# Does the trapped pocket start full?

**Student:** Two weld beads in a stainless steel load lock enclose a pocket of nitrogen. You claim I can bound its gas load without knowing the leak. I don't believe it.

**Lecturer:** Take a pocket of volume $V$ at constant temperature, holding ideal gas at pressure $P$. It leaks into the pumped lock through a molecular conductance $C$, independent of pressure. Neglect the lock's pressure against $P$. Then
$$V\frac{dP}{dt}=-CP,\qquad Q(t)=CP=CP_0e^{-Ct/V}.$$
Here $Q$ is throughput, pressure times volume per time, and $t$ runs from the start of pumping. With $x=Ct/V$,
$$Q=\frac{P_0V}{t}\,xe^{-x}.$$
At fixed $t$, the derivative of $xe^{-x}$ is $(1-x)e^{-x}$, so the maximum lies at $x=1$:
$$Q_{\max}=\frac{P_0V}{et},\qquad C=\frac Vt .$$

**Student:** You varied $C$ and held $P_0$ fixed. But the nitrogen got in through the same leak. A tight leak can't fill the pocket during a short vent.

**Lecturer:** That is the assumption to examine: every pocket starts at $P_0$, whatever its $C$. It enters when $P_0$ is treated as a constant in the maximisation. Let's drop it and keep the other premises.

The lock repeats a cycle: nitrogen at $P_0$ for a time $t_v$, then pumping for a time $t_p\ge t$. Treat the switches as instantaneous. During the vent, $V\,dP/dt=C(P_0-P)$. Define $a=t_v/t$ and $b=t_p/t$. If pumping starts at $P_s$ and ends at $P_e$, the repeating cycle requires
$$P_s=P_0-(P_0-P_e)e^{-ax},\qquad P_e=P_se^{-bx}.$$

**Student:** Why should the cycle settle at all?

**Lecturer:** Over one cycle, any deviation of $P_s$ from its repeating value is multiplied by $e^{-(a+b)x}$, which is below 1. Eliminating $P_e$ gives the filling fraction
$$\phi(x)=\frac{P_s}{P_0}=\frac{1-e^{-ax}}{1-e^{-(a+b)x}},$$
and the load becomes
$$Q=\frac{P_0V}{t}\,xe^{-x}\phi(x).$$

**Student:** So the old bound is wrong.

**Lecturer:** It is still a bound. Since $e^{-(a+b)x}<e^{-ax}$, we have $\phi<1$, and the load stays below $P_0V/(et)$ for every $C$. What changes is that the bound is no longer reached. The missing fraction of the filling is
$$1-\phi=\frac{e^{-ax}\left(1-e^{-bx}\right)}{1-e^{-(a+b)x}}.$$
For long vents, $a\gg1$, its leading term near $x=1$ is $e^{-ax}(1-e^{-bx})$.

**Student:** You want to put $x=1$ into that. But the correction depends on $x$, so the worst leak moves.

**Lecturer:** It moves, but $xe^{-x}$ is flat at $x=1$. The slope of the correction is of order $ae^{-a}$, so the maximum shifts in $x$ by that order. The shift changes the height by order $a^2e^{-2a}$, which vanishes relative to $e^{-a}$ as $a\to\infty$. The first correction is therefore
$$Q_{\max}\simeq\frac{P_0V}{et}\left[1-e^{-t_v/t}\left(1-e^{-t_p/t}\right)\right].$$
The conductance has dropped out again. For long vents, the leak that is worst at time $t$ has a time constant $V/C$ close to $t$, so the vent fills its pocket over about $t_v/t$ time constants.

**Student:** Give me numbers for the weld.

**Lecturer:** Take a model pocket with $V$ = 1 mm³ and nitrogen at 100 kPa. The lock is vented for 480 s and pumped for 300 s, and we judge the load 120 s into pumping.

| Quantity | Value |
|---|---|
| Bound $P_0V/(et)$ | 3.07 × 10⁻⁷ Pa m³/s |
| Conductance $V/t$ | 8.33 × 10⁻¹² m³/s |
| First correction | −1.68 % |
| Correction from the full formula | −1.51 % |
| Worst $x$ from the full formula | 1.06 |

The first correction lowers the load by 5.15 × 10⁻⁹ Pa m³/s.

**Student:** That's small because you chose a leisurely vent. Cut it to 60 s.

**Lecturer:** Then $a$ = 0.50, and the long-vent expansion has lost its premise. Maximise the full expression instead. The worst load is 48.8 % of the bound, and it occurs at $C$ = 1.61 $V/t$. A leakier path now wins because it refills the pocket better during the short vent.

Maximising the full expression means finding the peak of $xe^{-x}\phi(x)$, plotted here as the load relative to the bound against $x=Ct/V$, with 300 s of pumping and the load judged at $t$ = 120 s. With the 480 s vent, the peak nearly coincides with that of a pocket that starts full. With the 60 s vent, it is much lower and lies at a larger $x$.

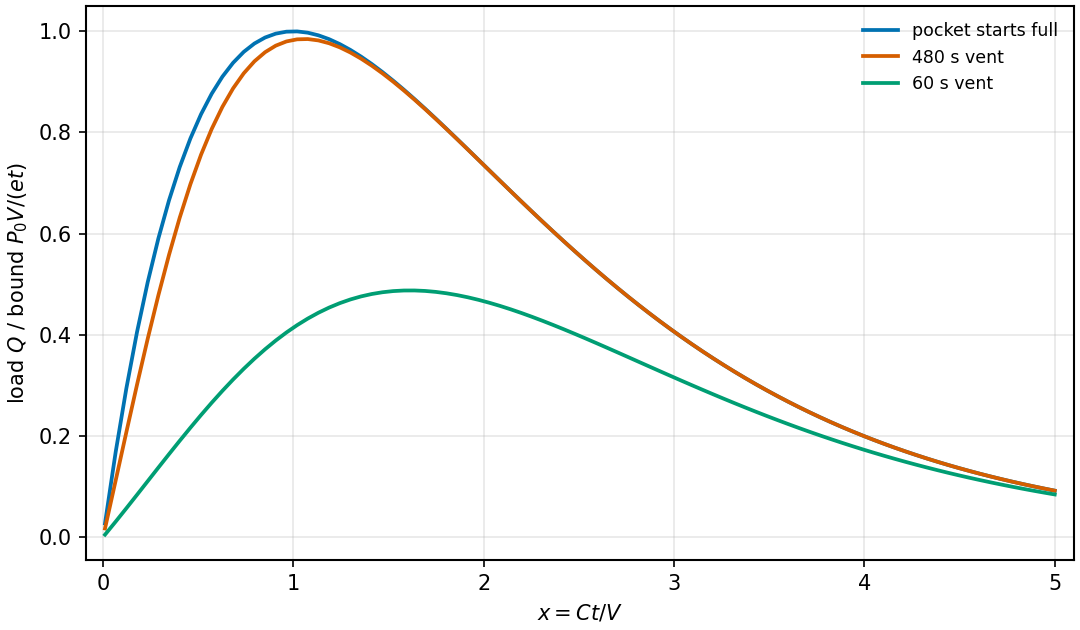

**Student:** So which number do I design for?

**Lecturer:** If the vent history is unknown, use $P_0V/(et)$: it covers every vent length under these premises. If the lock repeats a known cycle, maximise $xe^{-x}\phi(x)$ and claim the reduction. A single longer vent, of length $T$, breaks the cycle: the next pumping then starts at $P_0-(P_0-P_e)e^{-CT/V}$, where $P_e$ is the pressure before that vent. As $T\to\infty$ at fixed $C>0$ this tends to $P_0$, so for $C=V/t$ the load tends to the bound $P_0V/(et)$.